\section*{Deposition yield with competing wall uptake and prereaction in a channel}

A metal precursor carried between two plates is taken up by the growing film, is consumed by a reaction in the gas, or leaves the channel unreacted. The deposition yield is the fraction of the feed that takes the first route. It is set by the rate of diffusion to the substrate, the rate of gas loss, the residence time and the distribution of the precursor over the inlet.

\subsection*{Premises and notation}

The channel lies between a substrate wall at $z=0$ and an opposite wall at $z=H$. It has width $W$ and runs from the inlet at $x=0$ to the outlet at $x=L$. The gas species that brings one metal atom to the film, a precursor or its ammonia adduct, is treated as a single species and called the carrier. Its molar concentration is $c$.

\begin{itemize}
\item[(P1)] The state is steady, temperature and pressure are uniform, and the gas moves along $x$ with the same speed $u$ at every height (plug flow). Nothing varies across the width.
\item[(P2)] The carrier is dilute. It moves along $z$ by Fick's law with a constant diffusion coefficient $D>0$, and along $x$ with the flow. The model contains no axial diffusion.
\item[(P3)] The substrate wall is absorbing: $c=0$ at $z=0$, and the metal that arrives there stays in the film. The opposite wall is inert: no carrier crosses $z=H$.
\item[(P4)] Prereaction removes carrier from the gas at the rate $k_g c$ per unit volume, with a constant $k_g\ge 0$. Its products, oligomers or particles, neither deposit nor return to the carrier.
\item[(P5)] The inlet profile $c_{\mathrm{in}}(z)$ is non-negative and square-integrable, with mean $\bar c>0$ over the height. The concentration is smooth for $x>0$ and tends to $c_{\mathrm{in}}$ in the mean square as $x\to0$.
\end{itemize}

The age of the gas at position $x$ is $\tau=x/u$, and the residence time is $t=L/u>0$. Angle brackets denote the mean over $0\le z\le H$. The molar flux $J(\tau)$ into the substrate is counted positive towards the wall. The feed is $uWH\bar c$, so the yield is
\begin{equation}\label{eq:def}
Y=\frac{W\int_0^L J\,dx}{uWH\bar c}=\frac{1}{H\bar c}\int_0^t J(\tau)\,d\tau .
\end{equation}
Two abbreviations are used:
\begin{equation}\label{eq:abbr}
y(k)=\frac{k}{k+k_g}\left[1-e^{-(k+k_g)t}\right],\qquad
\phi=H\sqrt{\frac{k_g}{D}} .
\end{equation}
The Damk\"ohler number $\phi^2$ is the ratio of the diffusion time $H^2/D$ to the reaction time $1/k_g$.

\subsection*{Statement}

\paragraph{Result 1 (any inlet profile).} Under (P1) to (P5) the carrier reaches the substrate through independent diffusion modes with the rate constants
\begin{equation}\label{eq:rates}
k_n=(2n+1)^2k_w,\qquad k_w=\frac{\pi^2D}{4H^2},\qquad n=0,1,2,\dots
\end{equation}
The yield is
\begin{equation}\label{eq:general}
Y=\sum_{n=0}^{\infty}a_n\,y(k_n),\qquad \sum_{n=0}^{\infty}a_n=1 ,
\end{equation}
where the weights $a_n$ are fixed by the shape of the inlet profile. Far downstream the wall uptake per unit of carrier still in the gas, $J/(H\langle c\rangle)$, tends to $k_w$.

\paragraph{Result 2 (inlet in the slowest mode).} If $c_{\mathrm{in}}=(\pi\bar c/2)\sin(\pi z/2H)$, the yield is
\begin{equation}\label{eq:single}
Y_0=\frac{k_w}{k_w+k_g}\left[1-e^{-(k_w+k_g)t}\right].
\end{equation}
The amount lost to prereaction and the amount deposited are in the ratio $k_g/k_w=4\phi^2/\pi^2$ for every length of channel.

\paragraph{Result 3 (uniform inlet).} If $c_{\mathrm{in}}=\bar c$, the weights are $a_n=8/[\pi^2(2n+1)^2]$. The yield $Y_u$ lies between the bounds
\begin{equation}\label{eq:bounds}
Y_0<Y_u<\frac{8}{\pi^2}Y_0+1-\frac{8}{\pi^2}
\end{equation}
and is given by
\begin{equation}\label{eq:uniform}
Y_u=\frac{\tanh\phi}{\phi}-\frac{8}{\pi^2}\,\frac{k_w}{k_w+k_g}\,e^{-(k_w+k_g)t}-\varepsilon ,
\end{equation}
with a remainder that obeys
\begin{equation}\label{eq:rem}
0<\varepsilon<\left(1-\frac{8}{\pi^2}\right)e^{-(9k_w+k_g)t}.
\end{equation}
For $k_g=0$ the quotient $\tanh\phi/\phi$ stands for its limit, 1.

\paragraph{Result 4 (pressure and gap).} Add the following premise.
\begin{itemize}
\item[(P6)] The gas is ideal. Its temperature $T$, its composition, its total molar flow $\dot N$ and the dimensions $W$ and $L$ are held fixed while the pressure $p$ or the gap $H$ is changed. The product $\Lambda=Dp$ is constant. Prereaction is a bimolecular step with ammonia, whose mole fraction $\chi$ is uniform, so that $k_g=k_2\chi p/(RT)$, with $R$ the gas constant and $k_2$ independent of $p$.
\end{itemize}
Then
\begin{equation}\label{eq:scaling}
k_wt\propto\frac{1}{H},\qquad k_gt\propto p^2H,\qquad \phi\propto pH .
\end{equation}
Both $Y_0$ and $Y_u$ fall when the gap is widened. They fall with rising pressure if $k_g>0$ and are independent of pressure if $k_g=0$.

\paragraph{Result 5 (alloy composition).} Add instead, or as well, the following premise.
\begin{itemize}
\item[(P7)] An aluminium carrier and a gallium carrier each obey (P1) to (P5), independently of one another. They have the same $D$ and the same inlet shape, that of Result 2 or of Result 3. The aluminium carrier has the loss rate $k_g>0$, the gallium carrier has none, and aluminium makes up the fraction $f$ of the metal feed, with $0<f<1$.
\end{itemize}
Then the aluminium fraction $X$ of the metal deposited at age $\tau$, and the fraction $\bar X$ in the whole deposit, are
\begin{equation}\label{eq:alloy}
X(\tau)=\frac{fe^{-k_g\tau}}{1-f+fe^{-k_g\tau}},\qquad
\bar X=\frac{fY_{\mathrm{Al}}}{fY_{\mathrm{Al}}+(1-f)Y_{\mathrm{Ga}}}<f .
\end{equation}

\subsection*{Proof of Result 1}

\paragraph{Transport equation.} By (P1) and (P2) the carrier flux has the components $uc$ along $x$ and $-D\,\partial c/\partial z$ along $z$. In a steady state the divergence of this flux equals the net production per unit volume, which is $-k_gc$ by (P4). Since $u\,\partial/\partial x=\partial/\partial\tau$, this balance and the wall conditions (P3) read
\begin{equation}\label{eq:pde}
\frac{\partial c}{\partial\tau}=D\frac{\partial^2c}{\partial z^2}-k_gc,\qquad
c\big|_{z=0}=0,\qquad \frac{\partial c}{\partial z}\bigg|_{z=H}=0 .
\end{equation}
The substrate lies in the direction of decreasing $z$, so the flux into it is $J=D\,\partial c/\partial z$ at $z=0$.

\paragraph{Modes.} Consider the eigenvalue problem $-\psi''=\lambda\psi$ with $\psi(0)=0$ and $\psi'(H)=0$. Multiplying by $\psi$ and integrating by parts gives $\lambda\int_0^H\psi^2dz=\int_0^H\psi'^2dz$, because the boundary terms vanish. The right side is positive: if it were zero, $\psi$ would be constant and hence zero everywhere. Thus $\lambda=q^2$ with $q>0$. The condition at $z=0$ selects $\sin qz$, and the condition at $z=H$ requires $\cos qH=0$. Therefore
\begin{equation}\label{eq:modes}
\psi_n(z)=\sin q_nz,\qquad q_n=\frac{(2n+1)\pi}{2H}.
\end{equation}
This is a regular Sturm--Liouville problem with separated boundary conditions, so the $\psi_n$ form a complete orthogonal set among square-integrable functions on the interval. Because $\cos q_nH=0$ and $\sin 2q_nH=0$,
\begin{equation}\label{eq:ints}
\int_0^H\psi_n^2\,dz=\frac H2,\qquad \int_0^H\psi_n\,dz=\frac1{q_n}.
\end{equation}
The products $Dq_n^2$ are the rate constants $k_n$ of \eqref{eq:rates}. The slowest mode fits a quarter of a wavelength into the gap, and its rate constant is $Dq_0^2=k_w$.

\paragraph{Solution.} Define the amplitudes $c_n(\tau)=(2/H)\int_0^Hc\,\psi_n\,dz$. Two integrations by parts give
\begin{equation}\label{eq:green}
\int_0^H\psi_n\frac{\partial^2c}{\partial z^2}\,dz
=\left[\psi_n\frac{\partial c}{\partial z}-\psi_n'c\right]_0^H-q_n^2\int_0^Hc\,\psi_n\,dz .
\end{equation}
The bracket vanishes at $z=0$, where $\psi_n$ and $c$ are zero, and at $z=H$, where their derivatives are zero. Projecting \eqref{eq:pde} on $\psi_n$ therefore gives $dc_n/d\tau=-(k_n+k_g)c_n$. By (P5) the amplitudes start from those of the inlet profile, so
\begin{equation}\label{eq:solution}
c=\sum_{n=0}^{\infty}b_n\sin(q_nz)\,e^{-(k_n+k_g)\tau},\qquad
b_n=\frac2H\int_0^Hc_{\mathrm{in}}\psi_n\,dz .
\end{equation}
Prereaction multiplies every mode by the same factor $e^{-k_g\tau}$ and leaves the shape of the profile unchanged.

\paragraph{Weights.} A series that converges in the mean square may be integrated term by term over a finite interval. With \eqref{eq:ints}, the mean of \eqref{eq:solution} is
\begin{equation}\label{eq:mean}
\langle c\rangle=\bar c\sum_{n=0}^{\infty}a_ne^{-(k_n+k_g)\tau},\qquad
a_n=\frac{b_n}{q_nH\bar c}.
\end{equation}
At $\tau=0$ the mean is $\bar c$, which shows that the weights sum to 1. The sum $\sum|a_n|$ is finite by the Cauchy--Schwarz inequality, since $\sum b_n^2$ is finite by Parseval's relation and $\sum q_n^{-2}$ converges.

\paragraph{Wall flux and yield.} For $\tau>0$ the exponentials in \eqref{eq:solution} fall faster with $n$ than any power, so the series may be differentiated term by term. At $z=0$ mode $n$ contributes $Db_nq_n$ times its exponential to $J$, and $Db_nq_n=H\bar c\,a_nk_n$ by \eqref{eq:mean}. Hence
\begin{equation}\label{eq:flux}
J(\tau)=H\bar c\sum_{n=0}^{\infty}a_nk_n\,e^{-(k_n+k_g)\tau}.
\end{equation}
The integral of a single term is
\begin{equation}\label{eq:yint}
\int_0^tk_n\,e^{-(k_n+k_g)\tau}\,d\tau=y(k_n),\qquad 0<y(k_n)<1 .
\end{equation}
The integrals of the absolute values of the terms thus have a finite sum, and summation and integration may be exchanged. Inserting \eqref{eq:flux} in \eqref{eq:def} gives \eqref{eq:general}.

\paragraph{Metal balance.} The fraction of the feed lost to prereaction is $G=(k_g/\bar c)\int_0^t\langle c\rangle\,d\tau$. The fraction that leaves unreacted is $S=\langle c\rangle/\bar c$ at $\tau=t$. From \eqref{eq:mean},
\begin{equation}\label{eq:balance}
G=\sum_{n=0}^{\infty}\frac{a_nk_g}{k_n+k_g}\left[1-e^{-(k_n+k_g)t}\right],\qquad
S=\sum_{n=0}^{\infty}a_ne^{-(k_n+k_g)t}.
\end{equation}
The terms of index $n$ in $Y$, $G$ and $S$ add up to $a_n$. Therefore $Y+G+S=1$, and the three routes account for the whole feed.

\paragraph{Downstream limit.} Divide \eqref{eq:flux} by $H$ times \eqref{eq:mean} and cancel the exponential of the slowest mode:
\begin{equation}\label{eq:ratio}
\frac{J}{H\langle c\rangle}
=\frac{a_0k_w+\sum_{n\ge1}a_nk_ne^{-(k_n-k_w)\tau}}{a_0+\sum_{n\ge1}a_ne^{-(k_n-k_w)\tau}} .
\end{equation}
The weight $a_0$ is positive, because $c_{\mathrm{in}}$ is non-negative with positive mean and $\psi_0$ is positive inside the channel. For $n\ge1$ the differences $k_n-k_w$ are at least $8k_w$, so both sums vanish as $\tau\to\infty$. The ratio tends to $k_w$, which completes the proof of Result 1.

\subsection*{Proof of Result 2}

The profile $(\pi\bar c/2)\sin q_0z$ has the mean $\bar c$ by \eqref{eq:ints}, since $q_0H=\pi/2$. By orthogonality $b_0=\pi\bar c/2$ and all other $b_n$ vanish. Then $a_0=1$, and \eqref{eq:general} reduces to $y(k_w)$, which is \eqref{eq:single}.

For this inlet \eqref{eq:ratio} equals $k_w$ at every age, and the mean concentration obeys
\begin{equation}\label{eq:lumped}
\frac{d\langle c\rangle}{d\tau}=-(k_w+k_g)\langle c\rangle .
\end{equation}
Wall uptake and prereaction act as two parallel first-order reactions. In \eqref{eq:single} the bracket is the fraction of the feed consumed within the channel, and the prefactor is the share of that fraction which goes to the wall. Dividing the single term of $G$ in \eqref{eq:balance} by $Y_0$ gives $k_g/k_w$, and this equals $4\phi^2/\pi^2$ by \eqref{eq:abbr} and \eqref{eq:rates}.

\subsection*{Proof of Result 3}

\paragraph{Weights.} For $c_{\mathrm{in}}=\bar c$, equations \eqref{eq:ints} and \eqref{eq:solution} give $b_n=2\bar c/(q_nH)$. By \eqref{eq:mean},
\begin{equation}\label{eq:weights}
a_n=\frac{2}{(q_nH)^2}=\frac{8}{\pi^2(2n+1)^2}.
\end{equation}
All weights are positive. The slowest mode carries the fraction $8/\pi^2$ of the feed, and the faster modes together carry $1-8/\pi^2$.

\paragraph{Bounds.} In the definition of $y(k)$ the first factor is positive and does not decrease with $k$, and the second is positive and strictly increasing. So $y$ is strictly increasing, and with \eqref{eq:yint} it follows that $Y_0<y(k_n)<1$ for $n\ge1$. Replacing each $y(k_n)$ with $n\ge1$ in \eqref{eq:general} by $Y_0$ gives the lower bound in \eqref{eq:bounds}. Replacing each by 1 gives the upper bound. The single-mode formula therefore underestimates the yield of a uniform feed, by less than $(1-8/\pi^2)(1-Y_0)$.

\paragraph{Long channel.} Separate the constant part of each $y(k_n)$ from the decaying part:
\begin{equation}\label{eq:split}
Y_u=Y_\infty-\sum_{n=0}^{\infty}\frac{a_nk_n}{k_n+k_g}\,e^{-(k_n+k_g)t},\qquad
Y_\infty=\sum_{n=0}^{\infty}\frac{a_nk_n}{k_n+k_g}.
\end{equation}
If $k_g=0$, then $Y_\infty=\sum a_n=1$. To sum the series for $k_g>0$, introduce
\begin{equation}\label{eq:w}
w(z)=1-\frac{\cosh[\phi(1-z/H)]}{\cosh\phi}.
\end{equation}
Differentiation and the relation $D\phi^2/H^2=k_g$ show that
\begin{equation}\label{eq:wode}
-Dw''+k_gw=k_g,\qquad w(0)=0,\qquad w'(H)=0 .
\end{equation}
Since $w$ meets the same wall conditions as $c$, the identity \eqref{eq:green} holds for it. Projecting \eqref{eq:wode} on $\psi_n$ gives $(k_n+k_g)\int_0^Hw\psi_n\,dz=k_g/q_n$. The amplitude of $\psi_n$ in $w$ is therefore $2k_g/[q_nH(k_n+k_g)]$. Each mode has the mean $1/(q_nH)$, so by \eqref{eq:weights}
\begin{equation}\label{eq:wmean}
\langle w\rangle=\sum_{n=0}^{\infty}\frac{a_nk_g}{k_n+k_g}=1-Y_\infty .
\end{equation}
Direct integration of \eqref{eq:w} gives $\langle w\rangle=1-\tanh\phi/\phi$. Comparing the two expressions,
\begin{equation}\label{eq:inf}
Y_\infty=\frac{\tanh\phi}{\phi}.
\end{equation}

\paragraph{Remainder.} Write out the term $n=0$ of the decaying sum in \eqref{eq:split} and call the rest $\varepsilon$. This gives \eqref{eq:uniform}. Every term of $\varepsilon$ is positive, with $k_n/(k_n+k_g)\le1$ and $k_n\ge9k_w$, and the weights of these terms add up to $1-8/\pi^2$. This proves \eqref{eq:rem}.

\paragraph{Consequence for a long channel.} As $t\to\infty$, the yield \eqref{eq:single} tends to $1/(1+4\phi^2/\pi^2)$, whereas $Y_u$ tends to \eqref{eq:inf}. For small $\phi$ the fractions lost to prereaction are, to leading order, $4\phi^2/\pi^2$ and $\phi^2/3$. For large $\phi$ the yields fall as $\pi^2/(4\phi^2)$ and $1/\phi$. Their ratio then grows without bound, so the inlet profile has to be specified along with $\phi$.

\subsection*{Proof of Result 4}

By the ideal gas law the molar flow is $\dot N=puWH/(RT)$, so that $t=pWHL/(RT\dot N)$. Inserting this, $D=\Lambda/p$ and $k_g=k_2\chi p/(RT)$ in \eqref{eq:rates} and \eqref{eq:abbr} gives
\begin{equation}\label{eq:groups}
k_wt=\frac{\pi^2\Lambda WL}{4RT\dot NH},\qquad
k_gt=\frac{k_2\chi\,p^2WHL}{(RT)^2\dot N},\qquad
\phi^2=\frac{k_2\chi\,p^2H^2}{RT\Lambda}.
\end{equation}
These are the proportionalities \eqref{eq:scaling}. Pressure drops out of $k_wt$ because the slower diffusion is compensated by the longer residence time.

With $\kappa=kt$ and $\gamma=k_gt$, the yield of one mode is
\begin{equation}\label{eq:mono}
y=\frac{\kappa}{\kappa+\gamma}\left[1-e^{-(\kappa+\gamma)}\right]
=\kappa\int_0^1e^{-(\kappa+\gamma)s}\,ds .
\end{equation}
The first form increases strictly with $\kappa$, as shown for the bounds, and the second decreases strictly with $\gamma$. A wider gap lowers $\kappa$ for every mode and does not lower $\gamma$, so it lowers every $y(k_n)$. A higher pressure leaves $\kappa$ unchanged and raises $\gamma$ if $k_g>0$, which again lowers every $y(k_n)$. If $k_g=0$, a change of pressure alters neither argument. For both inlets the weights are non-negative and independent of $p$ and $H$, so $Y_0$ and $Y_u$ share these properties.

\subsection*{Proof of Result 5}

By (P7) the two carriers have the same $k_n$ and the same $a_n$, and their inlet means are in the ratio $f/(1-f)$. The weights are non-negative, so both fluxes are positive. In \eqref{eq:flux} the factor $e^{-k_g\tau}$ can be taken out of the sum, and the remaining sums cancel in the quotient:
\begin{equation}\label{eq:fluxratio}
\frac{J_{\mathrm{Al}}}{J_{\mathrm{Ga}}}=\frac{f}{1-f}\,e^{-k_g\tau}.
\end{equation}
By (P3) all metal that arrives is incorporated, so $X=J_{\mathrm{Al}}/(J_{\mathrm{Al}}+J_{\mathrm{Ga}})$. This is the first formula of \eqref{eq:alloy}. By \eqref{eq:def} the total amounts deposited are proportional to $fY_{\mathrm{Al}}$ and $(1-f)Y_{\mathrm{Ga}}$, which gives the second. Since \eqref{eq:mono} decreases with $\gamma$, $Y_{\mathrm{Al}}<Y_{\mathrm{Ga}}$, and hence $\bar X<f$.

\subsection*{Numerical illustration: a narrow-gap AlGaN reactor at low pressure}

Take a model reactor that obeys (P1) to (P7), with a gap of 5~mm and a length of 6~cm. The gas flows at 15~m/s under a pressure of 5~kPa, and the aluminium fraction of the metal feed is 0.5. Both carriers have an assumed diffusion coefficient of 50~cm$^2$/s. The aluminium carrier has an assumed loss rate of 100~s$^{-1}$, and the loss rate of the gallium carrier is assumed to be zero. The results below belong to this model.

The residence time is 4~ms. Equation \eqref{eq:rates} gives a wall rate constant $k_w$ of 493~s$^{-1}$, and for aluminium $\phi$ is 0.707. With the inlet in the slowest mode, the wall receives the share 0.832 of the aluminium carrier consumed, and the consumed fraction of the feed is 0.907. Their product is the yield $Y_0$ of \eqref{eq:single}, 0.754.

With a uniform inlet, \eqref{eq:uniform} gives an aluminium yield of 0.798. This lies between $Y_0$ and the upper bound of \eqref{eq:bounds}, 0.801. By \eqref{eq:balance}, prereaction takes the fraction 0.126 of the aluminium feed, and 0.075 leaves unreacted. Lengthening the channel raises the yield towards the limit \eqref{eq:inf}, which is 0.861. The gallium yield is 0.887, so the whole deposit has an aluminium fraction of 0.474. The local fraction falls from 0.5 at the inlet to 0.401 at the outlet.

The aluminium yield is plotted against the channel length for both inlets, with $u$, $k_w$ and $k_g$ fixed at the values above, so that $\phi$ stays at 0.707. The uniform-inlet yield $Y_u$, drawn with the remainder $\varepsilon$ included, rises faster than $Y_0$ near the inlet, where the faster modes deposit, and then runs just below the upper bound of \eqref{eq:bounds}. A longer channel does not close the difference between the two inlets: $Y_u$ levels off at 0.861 and $Y_0$ at 0.832.

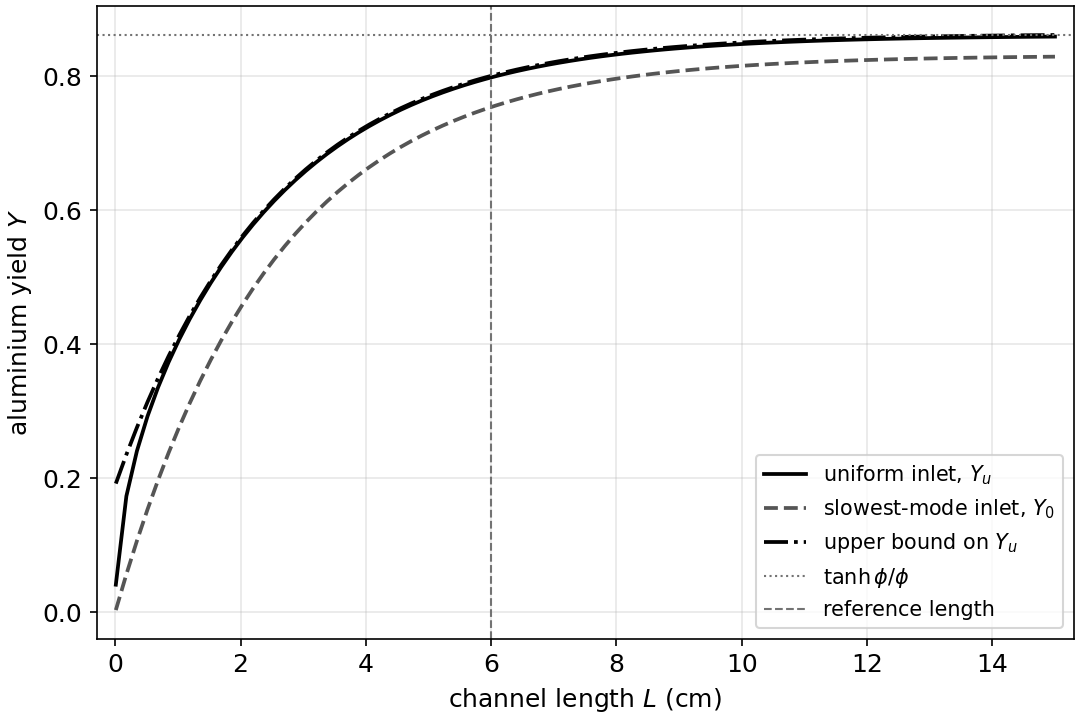

The table compares this reference state with the same reactor at twice the pressure and at twice the gap, with the molar flow fixed as in (P6). The uniform-inlet yields are evaluated from \eqref{eq:uniform} without $\varepsilon$. By \eqref{eq:rem}, the omitted remainder is in every case below a bound of 26 parts per million of the feed.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Reference & Twice the pressure & Twice the gap\\
\hline
$k_wt$ & 1.97 & 1.97 & 0.987\\
$k_gt$, aluminium & 0.400 & 1.60 & 0.800\\
$\phi$, aluminium & 0.707 & 1.41 & 1.41\\
$Y_0$, aluminium & 0.754 & 0.537 & 0.460\\
$Y_u$, aluminium & 0.798 & 0.616 & 0.553\\
$Y_u$, gallium & 0.887 & 0.887 & 0.698\\
$\bar X$, uniform inlet & 0.474 & 0.410 & 0.442\\
$X$ at the outlet & 0.401 & 0.168 & 0.310\\
\hline
\end{tabular}
\end{center}

Both changes double $\phi$ and so lead to the same long-channel aluminium yield, 0.628, for a uniform inlet. Doubling the pressure leaves the gallium yield unchanged and lowers the aluminium yield. Doubling the gap halves $k_wt$ and lowers both yields. In this model the wider gap costs more aluminium yield, while the higher pressure lowers the aluminium fraction of the film more.